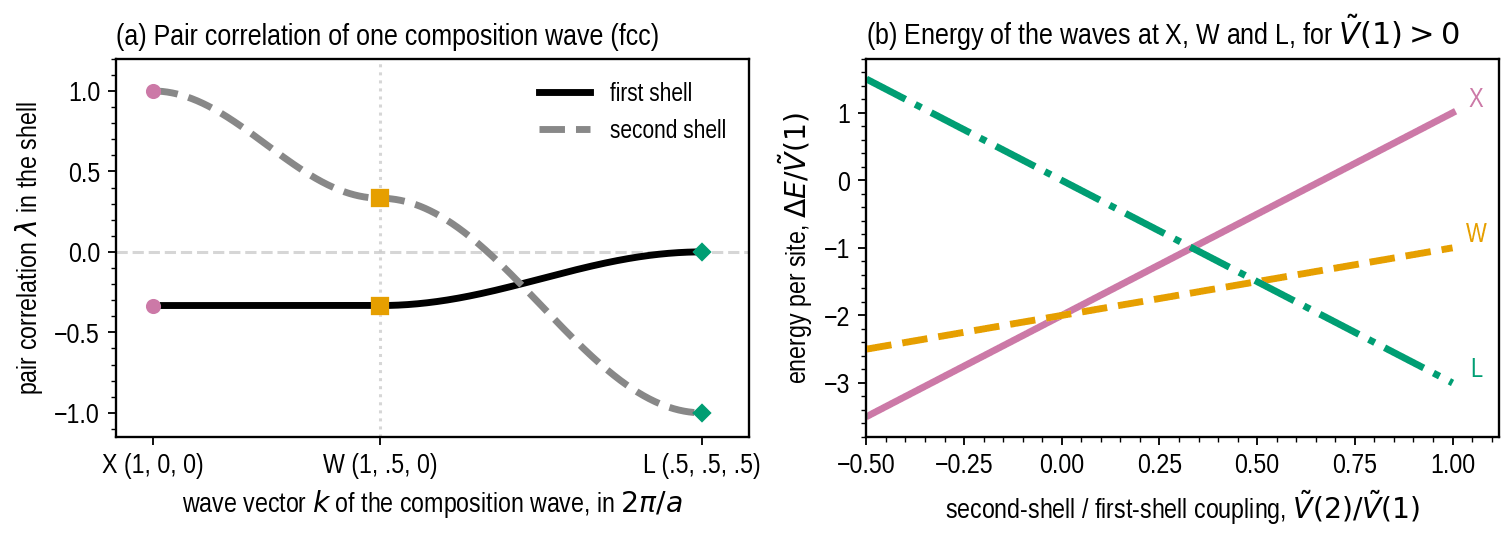

An fcc alloy can order by letting its composition vary as a wave through the crystal. Panel (b) compares three such waves in a rigid-lattice model where only first and second neighbours interact. Follow the lowest line from left to right: the lead changes hands twice, and each wave has a range of couplings where it is best. How safe is W's lead at its safest point?

**Where to measure.** W's closest rival is X on the left of its range and L on the right. Its lead over X grows with the coupling ratio $r=\tilde V(2)/\tilde V(1)$, while its lead over L shrinks. The lead over the better rival is therefore largest where the two rivals tie, at the crossing of the pink and green lines. I read

$$r^*=0.33\pm0.02 .$$

**What the lead consists of.** Each site has 12 first and 6 second neighbours. Counting every bond once, the energy per site is

$$\frac{\Delta E}{\tilde V(1)}=6\lambda_1+3r\lambda_2 ,$$

where $\lambda_1$ and $\lambda_2$ are the pair correlations in the two shells, positive when neighbours tend to be alike. Now compare the pink circle and the orange square on the black curve in panel (a). Their heights make the first-shell term drop out of the difference between X and W, so the second shell alone decides:

$$\frac{E_X-E_W}{\tilde V(1)}=3r\,(\lambda_2^X-\lambda_2^W).$$

On the grey curve, X sits at 1, its exact value because all its second neighbours are alike. For W I read $0.33\pm0.03$.

**Result.**

$$3\times0.33\times(1-0.33)=0.66$$

The reading errors are 6% from $r^*$ and 4.5% from the difference in $\lambda_2$. Combined in quadrature they give about 7.5%, so

$$\text{largest lead of W}=(0.66\pm0.05)\,\tilde V(1)\ \text{per site}.$$

For an assumed coupling of $\tilde V(1)=10$ meV, that is about 7 meV per site.

You can check this in panel (b) without the formula: drop vertically from the pink–green crossing to the orange line and measure the length on the energy axis.

**Why the safest point is off-centre.** The same formula gives the rates at which the leads change. As $r$ increases, the lead over X opens at $3(1-0.33)\approx2$ per unit of $r$, and the lead over L closes at $3(0.33+1)\approx4$. Closing is twice as fast as opening, so the maximum lies two thirds of the way across W's range, nearer to the handover to L.

W wins there as a compromise. It keeps all of X's first-shell gain and pays only a third of X's second-shell cost. L gains most from the second shell, but its green diamond on the black curve shows what it gets from the first.